QUESTION

In a plane-wave calculation of the exchange energy, the term with k = k′ and G = 0 contains 4π/0². I have read that one adds and subtracts a periodic function F(q) that behaves as 1/q² near the origin. Why does that remove the problem, which F works for fcc, and which for any lattice? Could you finish with numbers for a bcc metal such as Li?

ANSWER

In short: the infinite term is replaced by the zone average of F minus its mesh sum without q = 0, times the number of occupied orbitals per cell. Here is the derivation.

1. Premises and conventions

The lattice vectors are a₁, a₂, a₃, the cell volume is v, and the reciprocal vectors obey aᵢ·bⱼ = 2π δᵢⱼ. The k mesh is n×n×n and contains Γ. It has N = n³ points and corresponds to a periodic volume V = Nv. Differences q = k′ − k lie on the same mesh. I write e² for (elementary charge)²/(4πε₀).

The orbitals ψ are orthonormal in V, and each occupied one holds two electrons. The exchange energy per cell is then

E = −(e²/N) Σ ∬ ψ*ₙₖ(r) ψₘₖ′(r) ψ*ₘₖ′(r′) ψₙₖ(r′) / |r−r′| d³r d³r′,

summed over occupied nk and mk′. The factor ½ of the exchange energy has cancelled against the two spin directions.

Define the Fourier component of a pair density,

ρ(Q) = ∫ exp(−iQ·r) ψ*ₙₖ(r) ψₘₖ′(r) d³r.

By Bloch's theorem it vanishes unless Q = k′ − k + G. The Fourier coefficient of 1/r is 4π/Q², so each double integral equals (1/V) Σ_Q 4π|ρ(Q)|²/Q². Collecting terms of equal Q gives

E = −(4πe²/v) (1/N) Σ_Q S(Q)/Q²,   (1)

S(Q) = (1/N) Σₖ Σₙₘ |ρ(Q)|²,

with k′ equal to k + Q up to a reciprocal lattice vector. At Q = 0 orthonormality gives ρ(0) = δₙₘ, so S(0) = S₀ is the number of occupied orbitals per cell. The term Q = 0 in (1) is therefore S₀/0².

The quantity wanted is the value for the infinite crystal. There the mesh average becomes the zone average

⟨g⟩ = v/(2π)³ ∫_zone g(q) d³q, with g(q) = Σ_G S(q+G)/|q+G|².

This is finite at the origin, because d³q = 4πq² dq cancels the 1/q². The infinity belongs to the mesh rule.

Two more premises are used. First, S(Q) = S₀ + O(|Q|) near Q = 0. Second, away from the singularity the mesh average converges to the zone average. I treat S as a given function, with its k average already converged.

2. Adding and subtracting F

Let F(q) have the periodicity of the reciprocal lattice, be finite except at reciprocal lattice points, and satisfy F(q) = 1/q² + O(1) near q = 0. Then, identically,

⟨g⟩ = ⟨g − S₀F⟩ + S₀⟨F⟩.

Evaluate ⟨F⟩ as an integral, and the first average on the mesh. At the mesh point q = 0, keep the finite terms with G ≠ 0 and leave out

h(q) = S(q)/q² − S₀F(q) = [S(q) − S₀]/q² + S₀[1/q² − F(q)].

The result is

⟨g⟩ ≈ (1/N) Σ_{Q≠0} S(Q)/Q² + S₀ χ,   (2)

χ = ⟨F⟩ − (1/N) Σ_{q≠0} F(q).   (3)

Compare (2) with (1): the undefined 1/0² has been replaced by Nχ.

What was gained? The mesh cell around the origin is the zone shrunk by the factor n. Without F, the omitted integral is that of S₀/q² over this cell. Substituting q = p/n shows that it is proportional to 1/n. With F, the omitted integrand is h, which the premises bound by C/|q|. The cell lies in a ball of radius r₀/n, where r₀ is the largest distance from the origin to the zone boundary. Hence the omitted integral is at most

∫₀^{r₀/n} (C/q) 4πq² dq = 2πC r₀²/n².

The leading omitted contribution has gone from order 1/n to order 1/n².

3. The function for fcc

With cubic lattice constant a and cᵢ = cos(a qᵢ/2), take

F(q) = (a/2)² / (3 − c_x c_y − c_y c_z − c_z c_x).   (4)

Check the three conditions.

Periodicity: fcc reciprocal vectors are (2π/a)(h,k,l) with h, k, l all even or all odd. Adding one changes the sign of no cosine or of all three, and the products stay the same.

Singularities: each product is at most 1. The denominator vanishes if and only if all three products are 1, so the cosines are all +1 or all −1. These are the reciprocal lattice points.

Behaviour at the origin: cᵢcⱼ = 1 − (a²/8)(qᵢ² + qⱼ²) + O(q⁴). The denominator is a²q²/4 + O(q⁴), hence F = 1/q² + O(1).

For the average, use the angles a qᵢ/2, each over a full period. This covers a cube of volume (4π/a)³, which is two zone volumes, and its edges are reciprocal lattice vectors. The cube average therefore equals the zone average. The integral over the third angle follows from

(1/2π) ∫₀^{2π} dt/(P − R cos t) = 1/√(P² − R²), P > |R|,

with P = 3 − c_x c_y and R = c_x + c_y. Numerical integration over the other two angles gives Watson's fcc integral:

⟨F⟩ = 0.448220 × a²/4.

4. The function for any lattice

Set θⱼ = aⱼ·q. First,

Σⱼ bⱼ θⱼ = 2πq.

To see this, take the scalar product of both sides with aᵢ: each side gives 2π aᵢ·q, and the aᵢ span space. Squaring yields

4π²q² = Σⱼ bⱼ² θⱼ² + 2 Σ_{i<j} bᵢ·bⱼ θᵢθⱼ.

Now make the right side periodic. Replace θⱼ² by 4 sin²(θⱼ/2) and θᵢθⱼ by sin θᵢ sin θⱼ. Both replacements change the expression at fourth order in q. So define

F(q) = 4π²/D(q),

D = 4 Σⱼ bⱼ² sin²(aⱼ·q/2) + 2 Σ_{i<j} bᵢ·bⱼ sin(aᵢ·q) sin(aⱼ·q).   (5)

Periodicity: adding G to q changes each θⱼ by a multiple of 2π, which leaves D unchanged.

Behaviour at the origin: D/(4π²) = q² + O(q⁴), so F = 1/q² + O(1).

Singularities: the products bᵢ·bⱼ may have either sign, so positivity needs a proof. Use

4 sin²(θ/2) = 2 − 2 cos θ = sin²θ + (1 − cos θ)².

Inserting this in (5) completes a square:

D = |Σⱼ bⱼ sin θⱼ|² + Σⱼ bⱼ² (1 − cos θⱼ)².   (6)

Both parts are non-negative. If D = 0, the second part forces cos θⱼ = 1 for every j, and q is a reciprocal lattice vector. Formula (5) therefore meets all conditions for any three linearly independent lattice vectors.

It need not coincide with (4) when the lattice is fcc. Take a₁ = (a/2)(0,1,1), a₂ = (a/2)(1,0,1), a₃ = (a/2)(1,1,0) and q = (0,0,π/a). Then (4) gives a²/8, while (5) gives a²/10. Both are admissible, since section 2 used the three conditions alone. What matters is to use the same F in both parts of (3).

For the average, write q = Σⱼ θⱼbⱼ/(2π). The Jacobian is constant, so ⟨F⟩ is the average over the three angles, each from −π to π. The mesh points are θⱼ = 2πmⱼ/n.

5. Specialising to bcc

Take a₁ = (a/2)(−1,1,1), a₂ = (a/2)(1,−1,1), a₃ = (a/2)(1,1,−1). The reciprocal vectors are

b₁ = (2π/a)(0,1,1), b₂ = (2π/a)(1,0,1), b₃ = (2π/a)(1,1,0).

Thus bⱼ² = 2(2π/a)² and bᵢ·bⱼ = (2π/a)² for i ≠ j. Equation (5) becomes

F = a² / [8 Σⱼ sin²(θⱼ/2) + 2 Σ_{i<j} sin θᵢ sin θⱼ].   (7)

As a function of θ₃ the bracket is 4 + p − 4 cos θ₃ + 2s sin θ₃, where

p = 8 sin²(θ₁/2) + 8 sin²(θ₂/2) + 2 sin θ₁ sin θ₂,
s = sin θ₁ + sin θ₂.

The cosine and sine terms combine into one cosine of amplitude √(16 + 4s²). The integral of section 3 then gives the θ₃ average of F as

a²/√[(4 + p)² − 16 − 4s²] = a²/√[p(8 + p) − 4s²].

Integrating numerically over θ₁ and θ₂,

⟨F⟩ = 0.1364 a².

6. Numbers for a model of bcc Li

The model is a bcc crystal with one valence electron per primitive cell, plane-wave orbitals and an assumed lattice constant a = 3.5 Å. The energies below belong to this model. It suits a test because its infinite-crystal exchange energy has a closed form.

The cell volume is v = a³/2. The occupied states fill a sphere whose radius k_F follows from 2 · (4π/3)k_F³/(2π)³ = 2/a³, so k_F = (6π²)^{1/3}/a.

For plane waves |ρ(Q)|² is 1 if Q = k′ − k and 0 otherwise. Therefore S(Q) is S₀ = 1/2 times the fraction of the sphere that overlaps a copy shifted by Q. The overlap consists of two equal caps:

2 ∫_{Q/2}^{k_F} π(k_F² − z²) dz.

Dividing by the sphere volume gives

S(Q) = ½ [1 − 3Q/(4k_F) + Q³/(16k_F³)] for Q < 2k_F, and 0 beyond.

This has the linear term allowed in section 1. The infinite-crystal energy per electron is

E∞ = −(4πe²/v) · v/(2π)³ ∫₀^{2k_F} 4π S(Q) dQ = −(2e²/π) · (3k_F/8) = −3e²k_F/(4π),

which is −3.83 eV.

On the mesh, Q = (2π/(na))(h,k,l) with integers h, k, l of even sum. That follows from the integer combinations of the bⱼ above. Equations (1) to (3) give

E(n) = −(8πe²/a³) [ (1/n³) Σ_{Q≠0} S(Q)/Q² + χ/2 ].

Results per electron:

n = 3
  χ = 0.0450 a²
  sum without Q = 0: −1.74 eV
  correction from χ: −2.33 eV
  total: −4.06 eV

n = 6
  χ = 0.0240 a²
  sum without Q = 0: −2.68 eV
  correction from χ: −1.24 eV
  total: −3.92 eV

Dropping the Q = 0 term with no correction misses 55 % of E∞ at n = 3 and 30 % at n = 6. With the correction, the deviations in magnitude are 6.1 % and 2.4 %. Doubling n reduces the uncorrected error by less than a factor of two and the corrected error by more than a factor of two.

qa, the distance from the origin in units of 1/a, is varied along b₃ in the plot of the integrand left out at q = 0, which is S/q² without F and h = S/q² − S₀F with it, for the model's S and S₀ = 1/2. Towards the origin S/q² grows as 1/q², but |h| only as 1/q. The vertical lines mark where the omitted mesh cell ends in this direction for n = 3 and n = 6.

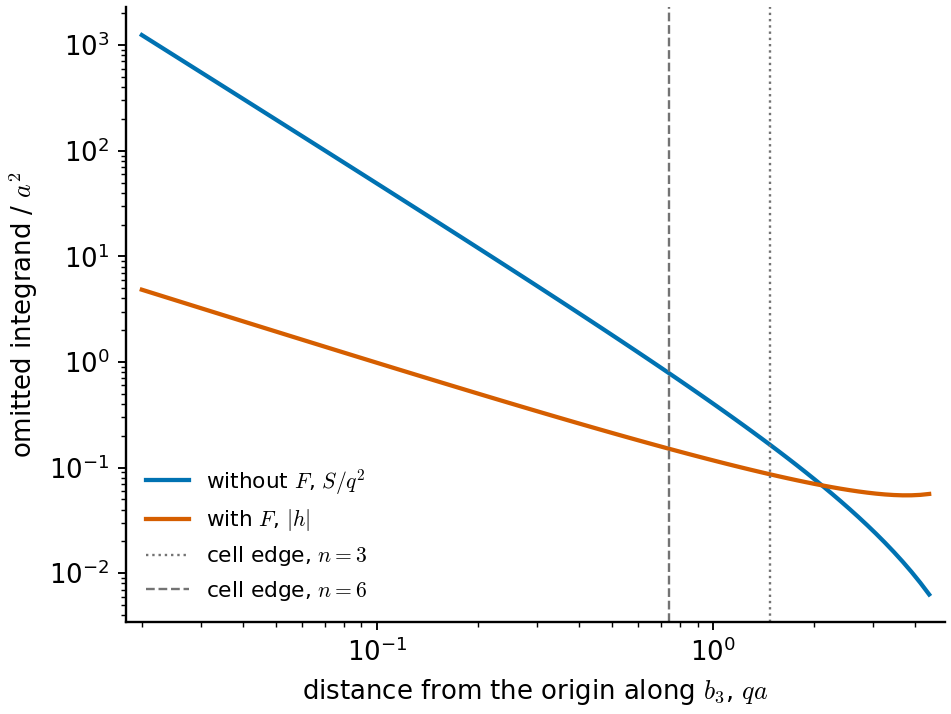

For the n = 6 mesh, the corrected exchange energy of the model is thus −3.92 eV per electron, against −3.83 eV for the infinite crystal.